## Appendix: Transport correction to the sublimation enthalpy from thermogravimetry

### Premises and conventions

A solid precursor loses mass at the rate $w>0$ (mass per time) from a surface of constant area $A$. The solid and the gas next to it share the temperature $T$. The precursor sublimes as intact molecules of molar mass $M$, and its vapour is an ideal gas. Enthalpies are molar, $R$ is the gas constant, and $H(T)$ is the enthalpy of sublimation at $T$, vapour minus solid. The apparent activation energy is the Arrhenius slope

$$E(T)\equiv -R\,\frac{d\ln w}{d(1/T)}=RT^2\,\frac{d\ln w}{dT}. \tag{1}$$

The second form follows from $d(1/T)=-dT/T^2$.

Two transport regimes are treated:

- **Free evaporation.** The vapour leaves into vacuum and no molecule returns. The condensation coefficient $\alpha$ does not depend on temperature.
- **Diffusion.** The vapour crosses a stagnant nitrogen layer of fixed thickness $L$ at fixed total pressure $P$. The gas at the surface is saturated, and the vapour is swept away at the far side of the layer. Nitrogen does not dissolve in the solid. The binary diffusion coefficient $D$ does not depend on composition and varies as $T^{7/4}$ at fixed $P$.

The influence of total pressure on the chemical potential of the solid is set to zero, so the equilibrium vapour pressure $p$ depends on $T$ alone.

### Step 1: the vapour pressure

At equilibrium the chemical potentials of solid and vapour are equal:

$$\mu_{\rm s}(T)=\mu^\circ_{\rm g}(T)+RT\ln\frac{p}{p^\circ},$$

where $p^\circ$ is the standard pressure. Division by $T$ and use of the Gibbs–Helmholtz relation, $d(\mu/T)/dT=-h/T^2$ with $h$ the molar enthalpy, give

$$R\,\frac{d\ln p}{dT}=\frac{h_{\rm g}-h_{\rm s}}{T^2}
\quad\Longrightarrow\quad
RT^2\,\frac{d\ln p}{dT}=H(T). \tag{2}$$

The enthalpy of an ideal gas does not depend on pressure, so $h_{\rm g}$ is its standard value. If $H$ is constant, integration gives $p\propto \exp(-H/RT)$.

### Step 2: free evaporation

Let $\mu_1=M/N_{\rm A}$ be the mass of one molecule and $n=p/k_{\rm B}T$ the number density of saturated vapour. The Maxwell distribution of the velocity component $v$ normal to the surface gives the number of impacts per area and time:

$$n\int_0^\infty v\,\sqrt{\frac{\mu_1}{2\pi k_{\rm B}T}}\;e^{-\mu_1v^2/2k_{\rm B}T}\,dv
=n\sqrt{\frac{k_{\rm B}T}{2\pi\mu_1}}
=\frac{p}{\sqrt{2\pi\mu_1k_{\rm B}T}} .$$

At equilibrium, emission balances condensation, which is $\alpha$ times this impact rate. Emission is taken to depend on the solid and its temperature, not on the gas above it, so it keeps the same value in vacuum. Multiplication by $A\mu_1$ yields the mass-loss rate

$$w_{\rm vac}=\alpha A\,p\,\sqrt{\frac{M}{2\pi RT}}\;\propto\;T^{-1/2}\,p(T). \tag{3}$$

### Step 3: diffusion through nitrogen

Let $z$ run from the surface ($z=0$) to the far side of the layer ($z=L$), and let $x(z)$ be the mole fraction of precursor. The total molar concentration is $c=P/RT$. The molar flux $J$ of precursor is the sum of a diffusive part and a part carried by the net molar flow. Nitrogen has no net flux, so the net flow equals $J$ itself:

$$J=-cD\,\frac{dx}{dz}+xJ
\quad\Longrightarrow\quad
J\,dz=-cD\,\frac{dx}{1-x}.$$

In steady state $J$ does not depend on $z$. The boundary values are $x(0)=y\equiv p/P$ and $x(L)=0$. Integration gives

$$J=\frac{cD}{L}\int_0^{y}\frac{dx}{1-x}=\frac{PD}{RTL}\,\ln\frac{1}{1-y},
\qquad w_{\rm diff}=AMJ. \tag{4}$$

For dilute vapour, $y\to0$, the logarithm tends to $y=p/P$, and

$$w_{\rm diff}\to\frac{AMD\,p}{RTL}\;\propto\;T^{7/4-1}\,p(T)=T^{3/4}\,p(T). \tag{5}$$

### Step 4: the Arrhenius slope

Equations (3) and (5) share the form $w=C\,T^m\,p(T)$ with $C$ independent of temperature. Its logarithm is $\ln w=\ln C+m\ln T+\ln p$. Insertion in (1), with (2) for the last term, gives

$$\boxed{E(T)=H(T)+mRT} \tag{6}$$

| Regime | $m$ | Slope | Enthalpy |
|---|---|---|---|
| Free evaporation | $-1/2$ | $E=H-\tfrac12RT$ | $H=E+\tfrac12RT$ |
| Dilute diffusion | $+3/4$ | $E=H+\tfrac34RT$ | $H=E-\tfrac34RT$ |

At the same temperature the two slopes differ by $\tfrac54RT$, although the enthalpy is the same.

### Step 5: how dilute the vapour must be

For finite $y$ the logarithm in (4) must be differentiated in full. At fixed $P$, equation (2) gives $RT^2\,d\ln y/dT=H$. The chain rule then yields

$$E=H\,\Phi(y)+\tfrac34RT,\qquad
\Phi(y)=\frac{d\ln[-\ln(1-y)]}{d\ln y}=\frac{y}{(1-y)\,[-\ln(1-y)]}. \tag{7}$$

Since $-\ln(1-y)=y+y^2/2+\dots$, the denominator is $y-y^2/2+\dots$, and therefore $\Phi=1+y/2+\dots$. To first order, the excess over (6) is $Hy/2$. It is small compared with the transport term $\tfrac34RT$ when

$$y\ll\frac{3RT}{2H}. \tag{8}$$

For $H\gg RT$ this condition is stricter than $y\ll1$.

### Step 6: slope over a finite interval

Two rates $w_1,w_2$ at temperatures $T_1<T_2$ define the secant slope

$$\bar E=\frac{R\ln(w_2/w_1)}{1/T_1-1/T_2}.$$

Integration of $d\ln w/dT=H/RT^2+m/T$ from $T_1$ to $T_2$ gives

$$\bar E=\bar H+mRT_*,\qquad
T_*=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2},\qquad
\bar H=\frac{\int_{T_1}^{T_2}H\,T^{-2}\,dT}{1/T_1-1/T_2}. \tag{9}$$

Here $\bar H$ is the mean of $H$ over the interval, taken uniformly in $1/T$. The temperature $T_*$ is the same mean of $T$, because $\int T\,T^{-2}dT=\ln(T_2/T_1)$. It therefore lies between $T_1$ and $T_2$. Equation (9) holds without the assumption that $H$ is constant.

### Numerical illustration: copper bis(hexafluoroacetylacetonate) into nitrogen

The example is a model precursor with the molecular mass of Cu(C₅HF₆O₂)₂, 477.6 amu. Its mass losses are made-up readings, so the enthalpy obtained belongs to the model. The solid sublimes into nitrogen at 100 kPa from an area of 0.5 cm² through a stagnant layer of 10 mm. During isothermal holds of 3600 s each, at constant rate, it loses 0.184 mg at 340 K and 1.44 mg at 360 K.

**Apparent slope.** The hold times are equal, so $w_2/w_1$ is the ratio of the losses, 7.826. The secant slope is $\bar E=$ 104.69 kJ/mol.

**Correction.** Equation (9) gives $T_*=$ 349.8 K. With $m=3/4$ the transport term is $\tfrac34RT_*=$ 2.18 kJ/mol, and

$$\bar H=\bar E-\tfrac34RT_*,$$

which is 102.51 kJ/mol. The vacuum exponent $m=-1/2$, applied by mistake to the same readings, would give 106.15 kJ/mol, too high by $\tfrac54RT_*=$ 3.64 kJ/mol.

**Check of dilution.** This check needs a diffusion coefficient, assumed to be 0.05 cm²/s at 350 K and scaled as $T^{7/4}$. Inversion of (4) gives

$$y=1-\exp\!\left(-\frac{wLRT}{AMPD}\right),$$

hence $y_1=$ 1.27 × 10⁻⁴ and $y_2=$ 9.54 × 10⁻⁴. The bound in (8), evaluated at $T_*$ with the $\bar H$ just found, is 0.0426, more than twenty times $y_2$. The enthalpy obtained from the full law, $R\ln(y_2/y_1)/(1/T_1-1/T_2)$, is lower than the dilute result by 21 J/mol, less than one twentieth of the transport term. For this model the sublimation enthalpy, averaged over the interval, is thus 102.5 kJ/mol.

Step 5 is illustrated by plotting the difference $E-H$ from (7) against the mole fraction $y$ at the surface, with $H$ fixed at 102.51 kJ/mol and $T$ at 349.8 K. At $y_2$ the full law still lies close to the dilute limit $\tfrac34RT$, whereas at the bound in (8) the difference has grown to about twice that limit.

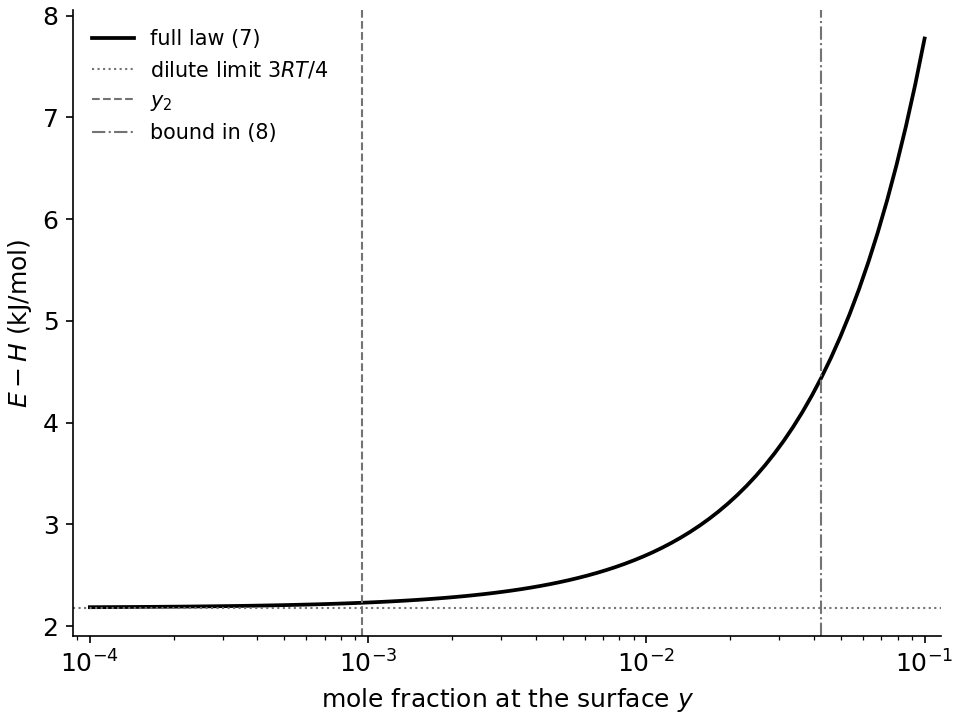

